# Trench filling limit with perfect background suppression

In the flat-floor model defined below, the growth speed is proportional to the accelerator coverage, and the accelerator is conserved until the floor of the trench saturates. I show that a trench of width $w$ and depth $h$, with uniform initial coverage $q$, then fills without a void up to the aspect ratio $h/w=q^{-1/2}-1/2$.

## Conventions and premises

I take a straight trench of rectangular cross-section, treat it as two-dimensional, and count every amount per unit length of trench. The width $w$ and the depth $h$ are measured on the seed surface at the time $t=0$ when plating starts. Heights are measured upward from the initial floor, so the mouth lies at height $h$. The aspect ratio is $A=h/w$. At time $t$ the gap between the walls is $b(t)$ and the height of the floor is $y(t)$, with $b(0)=w$ and $y(0)=0$.

The surface has a constant number $\Gamma$ of adsorption sites per unit area. The coverage $\theta$ is the fraction of these sites that the accelerator occupies, so $0\le\theta\le1$. A strip of surface of length $\ell$ in the cross-section therefore carries the amount $\Gamma\theta\ell$. I write $\theta_f$ for the coverage of the floor.

The result holds under five premises.

**P1. Growth law.** Each surface element advances along its normal at the speed

$$V=v_1\theta ,$$

where $v_1>0$ is the same at all places and times. Perfect background suppression means that this law has no constant term: a surface without accelerator does not grow.

**P2. Initial state.** At $t=0$ the walls and the floor have the same coverage $q$, with $0<q\le1$. No accelerator adsorbs afterwards.

**P3. Flat floor.** Below the mouth the cavity stays rectangular, bounded by two vertical walls and one horizontal floor. The deposit above the mouth does not obstruct the opening and exchanges no accelerator with the surfaces below.

**P4. Conservation.** The accelerator rides on the moving surface and is neither buried nor consumed. A wall element keeps its accelerator until the rising floor overtakes it, and then hands it to the floor. The floor keeps its own accelerator as it narrows, and all that it holds is spread uniformly over it.

**P5. Saturation.** The floor coverage cannot exceed one. As the single exception to P4, any accelerator that would raise it above one leaves the surface and plays no further part.

I call the filling *void-free* if the floor reaches the mouth no later than the walls meet. Otherwise the walls meet over a finite height and leave a seam, which I count as a void of zero width.

## Step 1. The walls set the available time

By P1 and P3 a wall element moves horizontally, so its length in the cross-section does not change. By P4 its amount of accelerator does not change either. Its coverage thus remains $q$, and each wall advances at the constant speed $v_1q$. The two walls approach each other, which gives

$$\frac{db}{dt}=-2v_1q,\qquad b(t)=w-2v_1qt. \tag{1}$$

The gap closes at the time

$$t_c=\frac{w}{2v_1q}. \tag{2}$$

I first follow the floor in a trench deep enough that it stays below the mouth until $t_c$, and I compare its final height with $h$ in Step 6.

## Step 2. Accelerator balance on the floor

By P1 the floor rises at the rate

$$\frac{dy}{dt}=v_1\theta_f . \tag{3}$$

When it rises by $dy$, it overtakes a strip of height $dy$ on each of the two walls. Each strip carries the amount $\Gamma q\,dy$, which P4 transfers to the floor. The advance of the walls shortens the floor but takes no accelerator from it. As long as $\theta_f<1$, the amount $\Gamma\theta_f b$ on the floor therefore obeys

$$\frac{d}{dt}\left(\theta_f b\right)=2q\,\frac{dy}{dt}, \tag{4}$$

where I have cancelled $\Gamma$. Since $q$ is constant, I can integrate at once. With $\theta_f=q$, $b=w$ and $y=0$ at the start, I obtain

$$\theta_f\,b=q\,(w+2y). \tag{5}$$

The floor thus holds what was originally on the floor, of length $w$, together with what was on the two overtaken wall strips, of total length $2y$.

To see how the coverage changes, I expand the derivative in (4) and insert (1) and (3):

$$b\,\frac{d\theta_f}{dt}=2q\,\frac{dy}{dt}-\theta_f\,\frac{db}{dt}=2qv_1\theta_f+2qv_1\theta_f=4qv_1\theta_f . \tag{6}$$

The first contribution comes from collecting the accelerator of the walls and the second from the narrowing of the floor. They are equal and positive, so the floor coverage rises and the floor speeds up.

## Step 3. Motion of the unsaturated floor

By (1) the gap decreases strictly with time, so I may use $b$ as the independent variable. Dividing (3) by the first equation of (1) removes $v_1$:

$$\frac{dy}{db}=-\frac{\theta_f}{2q}. \tag{7}$$

This relation rests on the growth law and holds both before and after saturation. Before saturation I eliminate $\theta_f$ with (5) and find

$$\frac{dy}{db}=-\frac{w+2y}{2b}.$$

It follows that

$$\frac{d}{db}\left[b\,(w+2y)\right]=w+2y+2b\,\frac{dy}{db}=0 .$$

The product $b(w+2y)$ is therefore constant, and its initial value is $w^2$. Solving for the height gives

$$y=\frac{w}{2}\left(\frac{w}{b}-1\right). \tag{8}$$

Putting $w+2y=w^2/b$ into (5) gives the coverage,

$$\theta_f=q\left(\frac{w}{b}\right)^{2}. \tag{9}$$

The height (8) grows without bound as $b\to0$. If the coverage had no ceiling, the floor would reach the mouth of a trench of any finite depth before the walls met. A finite filling limit in this model is thus a consequence of P5.

## Step 4. The point of saturation

I mark with an asterisk the values at which the floor coverage reaches one. Setting $\theta_f=1$ in (9) gives the gap, and (8) and (1) then give the height and the time:

$$b_*=w\sqrt q,\qquad y_*=\frac{w}{2}\left(\frac{1}{\sqrt q}-1\right),\qquad t_*=t_c\left(1-\sqrt q\right). \tag{10}$$

For $0<q\le1$ the gap $b_*$ is positive and $0\le t_*<t_c$. The floor therefore saturates before the walls meet, and a second stage of growth follows.

## Step 5. Motion of the saturated floor

At $\theta_f=1$ the floor rises at the speed $v_1$ and collects accelerator from the walls at the rate $2\Gamma qv_1$. Its capacity $\Gamma b$ falls at the rate $2\Gamma qv_1$, by (1). A surplus therefore appears at the rate

$$J=4\Gamma qv_1 . \tag{11}$$

This rate is positive throughout the second stage, so by P5 the surplus leaves and the coverage remains one.

With $\theta_f=1$, equation (7) has the constant right-hand side $-1/(2q)$. Integration from the point of saturation gives

$$y=y_*+\frac{b_*-b}{2q},\qquad 0\le b\le b_* . \tag{12}$$

The walls meet at $b=0$, so the rise during the second stage is $b_*/(2q)=w/(2\sqrt q)$. Adding the rise during the first stage, I obtain the height of the floor at closure:

$$y_c=\frac{w}{2}\left(\frac{1}{\sqrt q}-1\right)+\frac{w}{2\sqrt q}=w\left(\frac{1}{\sqrt q}-\frac{1}{2}\right). \tag{13}$$

I check this height against the total amount of accelerator. At closure the floor has zero width and holds none, so all that started on the floor and on the walls below $y_c$ must have been released. The released amount is $J(t_c-t_*)=2\Gamma w\sqrt q$, by (2), (10) and (11). Equating it to $\Gamma q(w+2y_c)$ returns (13).

## Step 6. The filling limit

The depth $h$ appears in none of the equations of motion. In a trench of finite depth the floor therefore follows (8) and (12) until it reaches the mouth or the walls meet. Its height increases strictly with time, so reaching the mouth no later than $t_c$ is equivalent to $h\le y_c$. Dividing by $w$ gives the largest void-free aspect ratio:

$$\boxed{\;A_{\max}=\left(\frac{h}{w}\right)_{\max}=\frac{1}{\sqrt q}-\frac{1}{2}\;} \tag{14}$$

The limit is independent of $v_1$, of $\Gamma$ and of the absolute size of the trench. If $A>A_{\max}$, the walls meet between the heights $y_c$ and $h$ and leave a seam of length

$$L=h-y_c=w\,(A-A_{\max}). \tag{15}$$

The limit decreases strictly with $q$ and takes its smallest value, $1/2$, at $q=1$. A trench with $A\le1/2$ therefore fills at every allowed coverage. For $A\ge1/2$ I solve (14) for the coverage and find that void-free filling requires

$$q\le q_{\max}=\frac{1}{(A+1/2)^2}. \tag{16}$$

## Consequences

### Time needed to fill

Let $t_h$ be the time at which the floor reaches the mouth. If $h\le y_*$, it arrives during the first stage, at the gap $b=(w/2)/(A+1/2)$ given by (8). Equation (1) then yields

$$t_h=\frac{h}{2v_1q\,(A+1/2)} .$$

If $y_*\le h\le y_c$, it covers the last stretch at the speed $v_1$, so that

$$t_h=t_*+\frac{h-y_*}{v_1}=\frac{1}{v_1}\left[h+\frac{w}{2}\left(\frac{1}{\sqrt q}-1\right)^{2}\right]. \tag{17}$$

The two expressions agree at $h=y_*$, and both decrease as $q$ increases towards one. Lowering the coverage thus raises the filling limit and lengthens the filling time. For $A\ge1/2$ the fastest void-free fill occurs at $q=q_{\max}$ and takes

$$t_{\min}=\frac{w\,(A+1/2)^2}{2v_1}. \tag{18}$$

### Perfect suppression gives an upper bound

For this subsection I replace P1 by $V(\theta)=v_0+(v_1-v_0)\theta$, with a background speed $0\le v_0\le v_1$, and keep the other premises. The balance (5) does not involve the growth law, so with P5 the floor coverage is still $\theta_f=\min\left[1,\;q(w+2y)/b\right]\ge q$. In terms of the wall displacement $x=(w-b)/2$, the floor obeys $dy/dx=V(\theta_f)/V(q)$. At given $x$ and $y$, the slope for $v_0=0$ exceeds this slope by

$$\frac{\theta_f}{q}-\frac{V(\theta_f)}{V(q)}=\frac{v_0\,(\theta_f-q)}{q\,V(q)}\ge0 .$$

Both slopes are Lipschitz continuous in $y$ wherever $b$ is bounded away from zero, and both floors start at $y=0$. By the comparison theorem for first-order differential equations, the floor with background growth lies no higher than the floor without it at each $x<w/2$. The inequality persists in the limit $b\to0$. Equation (14) is therefore an upper bound for this family of growth laws, attained at $v_0=0$.

### The conformal limit

At $q=1$, equation (10) gives $b_*=w$, $y_*=0$ and $t_*=0$. The floor is saturated from the start, and walls and floor all advance at the speed $v_1$, which is conformal growth. A conformal layer of thickness $d$ leaves a gap $w-2d$ and raises the floor by $d$. The gap closes at $d=w/2$, with the floor at the height $w/2$. This geometric argument gives the limit $1/2$, in agreement with (14).

Expanding (14) about full coverage shows how that value is approached:

$$A_{\max}=\frac{1}{2}+\frac{1-q}{2}+\frac{3}{8}\,(1-q)^2+O\!\left((1-q)^3\right).$$

## Numerical illustration: a fully covered copper seed

I take a model trench lined with a copper seed, with a width of 100 nm and a depth of 150 nm measured on the seed, so that its aspect ratio is 1.50. The seed is fully covered with accelerator, $q=1$. For the saturated growth speed $v_1$ I use an assumed value of 2 nm/s. The results below are those of this model under P1 to P5.

By (2) the walls meet after 25 s. By (13) the floor has then risen by 50 nm, so the largest void-free aspect ratio is 0.500. The trench is deeper than this limit allows, and (15) gives a seam of length 100 nm.

By (16), removing the seam requires an initial coverage of at most 0.250, and at that coverage the fill takes 100 s by (18). The table follows the same trench from a coverage below this threshold up to the fully covered seed, using (2), (10) and (13) to (15).

| $q$ | $b_*$ (nm) | $y_*$ (nm) | $y_c$ (nm) | $t_c$ (s) | $A_{\max}$ | Seam length (nm) |
|---|---|---|---|---|---|---|
| 0.2 | 44.7 | 61.8 | 174 | 125 | 1.74 | none |
| 0.5 | 70.7 | 20.7 | 91.4 | 50 | 0.914 | 58.6 |
| 0.8 | 89.4 | 5.90 | 61.8 | 31.2 | 0.618 | 88.2 |
| 0.95 | 97.5 | 1.30 | 52.6 | 26.3 | 0.526 | 97.4 |
| 1 | 100 | 0 | 50 | 25 | 0.500 | 100 |

In the first row $y_c$ exceeds the depth, and by (17) the floor reaches the mouth after 113 s, before the walls can meet. Down the table the rise $y_*$ of the unsaturated stage shrinks to zero, and the fully covered seed recovers the conformal aspect ratio $1/2$.

The filling limit (14) of Step 6 is plotted against the initial coverage $q$, together with the part $y_*/w$ that the floor gains before it saturates; neither curve depends on $v_1$, $\Gamma$ or the size of the trench. The limit crosses the aspect ratio $A$ = 1.50 of the model trench at $q_{\max}$ = 0.250, so the trench fills without a void up to this coverage. At higher coverage the distance from the curve $A_{\max}$ up to the line of the mouth is the seam length in units of $w$, which grows as the limit falls to the conformal value $1/2$.

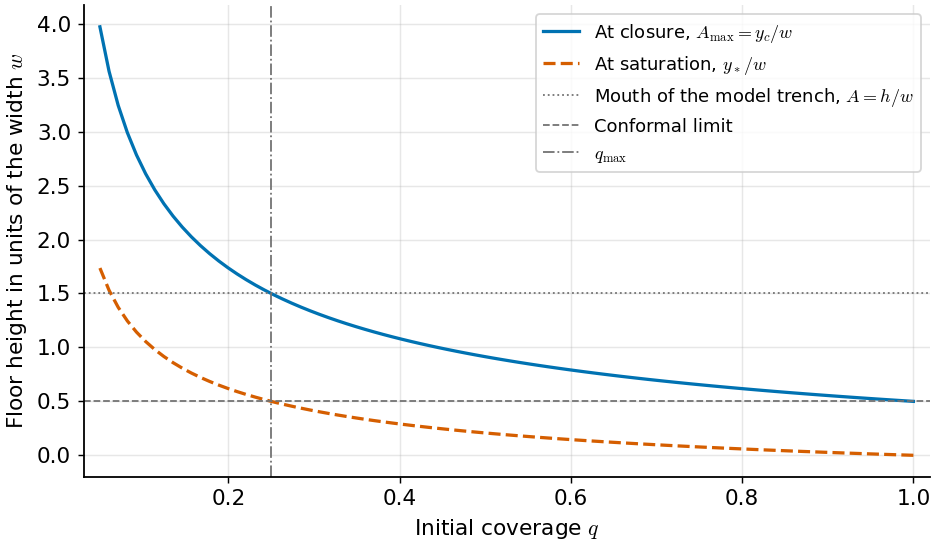

